Dear Mara,

Your nitrogen-calibrated controller carries pure tungsten hexafluoride into a closed chamber. From the pressure rise we can infer its conversion factor CF and its zero offset z. The data below are made for this exercise and rounded as readings are.

Reading r (sccm)   Pressure rise y (Pa/s)
40   0.86
80   1.78
120   2.68

Each y has an independent standard error u = 0.01 Pa/s; r is taken as exact. The chamber has V = 0.02 ± 0.0001 m³ and T = 300 ± 1 K. One sccm is the molar flow q of 1 cm³ of ideal gas per minute, referred to 273.15 K and 1 atm.

Problem: find CF and z with their standard errors, then CF for an equimolar mixture with nitrogen.

THE MODEL
In the linear range the sensor signal is k ṅ Cp, where ṅ is the molar flow and Cp the molar heat capacity. I take k and the bypass split to be the same for all gases, and Cp to be constant. Equating the signal to that of nitrogen gives, with the offset included,

ṅ = CF q (r − z),   CF = Cp(N₂)/Cp(gas).

For an ideal-gas mixture Cp = Σ xᵢ Cpᵢ. Dividing by Cp(N₂) gives 1/CF = Σ xᵢ/CFᵢ.

If the chamber is leak-tight and isothermal, and the gas is ideal and neither reacts nor adsorbs, then

y = ṅRT/V = s(r − z),   s = CF qRT/V.

THE INVERSION
The readings are equally spaced by D = r₂ − r₁, so least squares gives, with ȳ the mean rise,

s = (y₃ − y₁)/(2D) = 0.02275 Pa/s per sccm,
CF = sV/(qRT) = 0.2453,
z = r₂ − ȳ/s = 2.1 sccm.

All three residuals are smaller than u, so the straight line fits the data.

If nitrogen is treated as a rigid linear rotor with classical rotation, Cp(N₂) = 7R/2. The data then imply Cp = 7R/(2CF) = 118.6 J/(mol K) for the hexafluoride.

THE ERRORS
The slope contains y₃ − y₁, whose standard error is √2 u. Hence u(s) = u/(√2 D). CF is a product of powers of s, V and T, so for small independent errors the relative errors add in squares:

[u(CF)/CF]² = [u(s)/s]² + [u(V)/V]² + [u(T)/T]²,

which gives u(CF) = 0.0024. The slope term is the largest of the three. Doubling D at the same u and s would halve u(s)/s.

For z, the errors of ȳ and s are uncorrelated, because the slope weights (−1, 0, 1)/(2D) sum to zero. Therefore

u(z)² = [u²/3 + (ȳ u(s)/s)²]/s²,   u(z) = 0.7 sccm.

V and T do not appear in z, so their errors leave it unchanged.

THE MIXTURE
With hexafluoride fraction x in nitrogen, whose own factor is 1,

CFₘ = 1/(x/CF + 1 − x).

Differentiating at exact x gives

u(CFₘ)/CFₘ = (x CFₘ/CF) · u(CF)/CF.

The bracket is the hexafluoride's share of the mixture's heat capacity. It is below 1 for x < 1, so dilution reduces the relative error. At x = 1/2, CFₘ = 0.3940 ± 0.0031. 

CFₘ is plotted against the hexafluoride fraction x, with CF held at 0.2453, beside the linear average x CF + 1 − x of the two factors. The mixture rule falls steeply at small x and lies below the average for every true mixture. At x = 1/2 the average would give 0.6227, well above the correct factor.

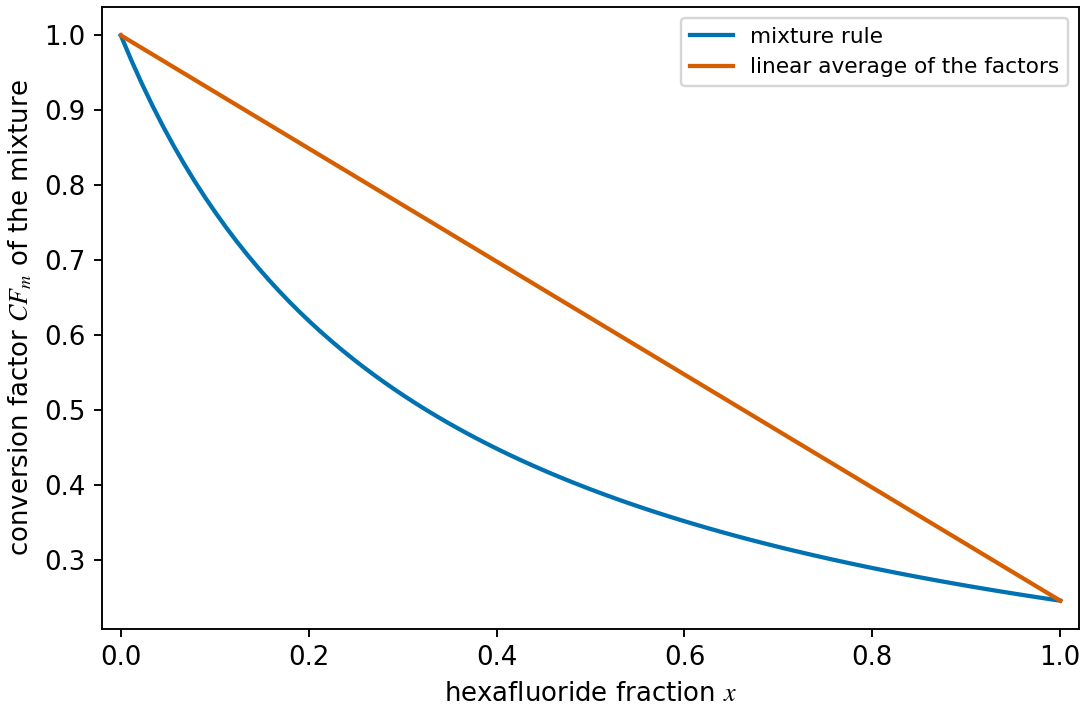

Yours,
Jonas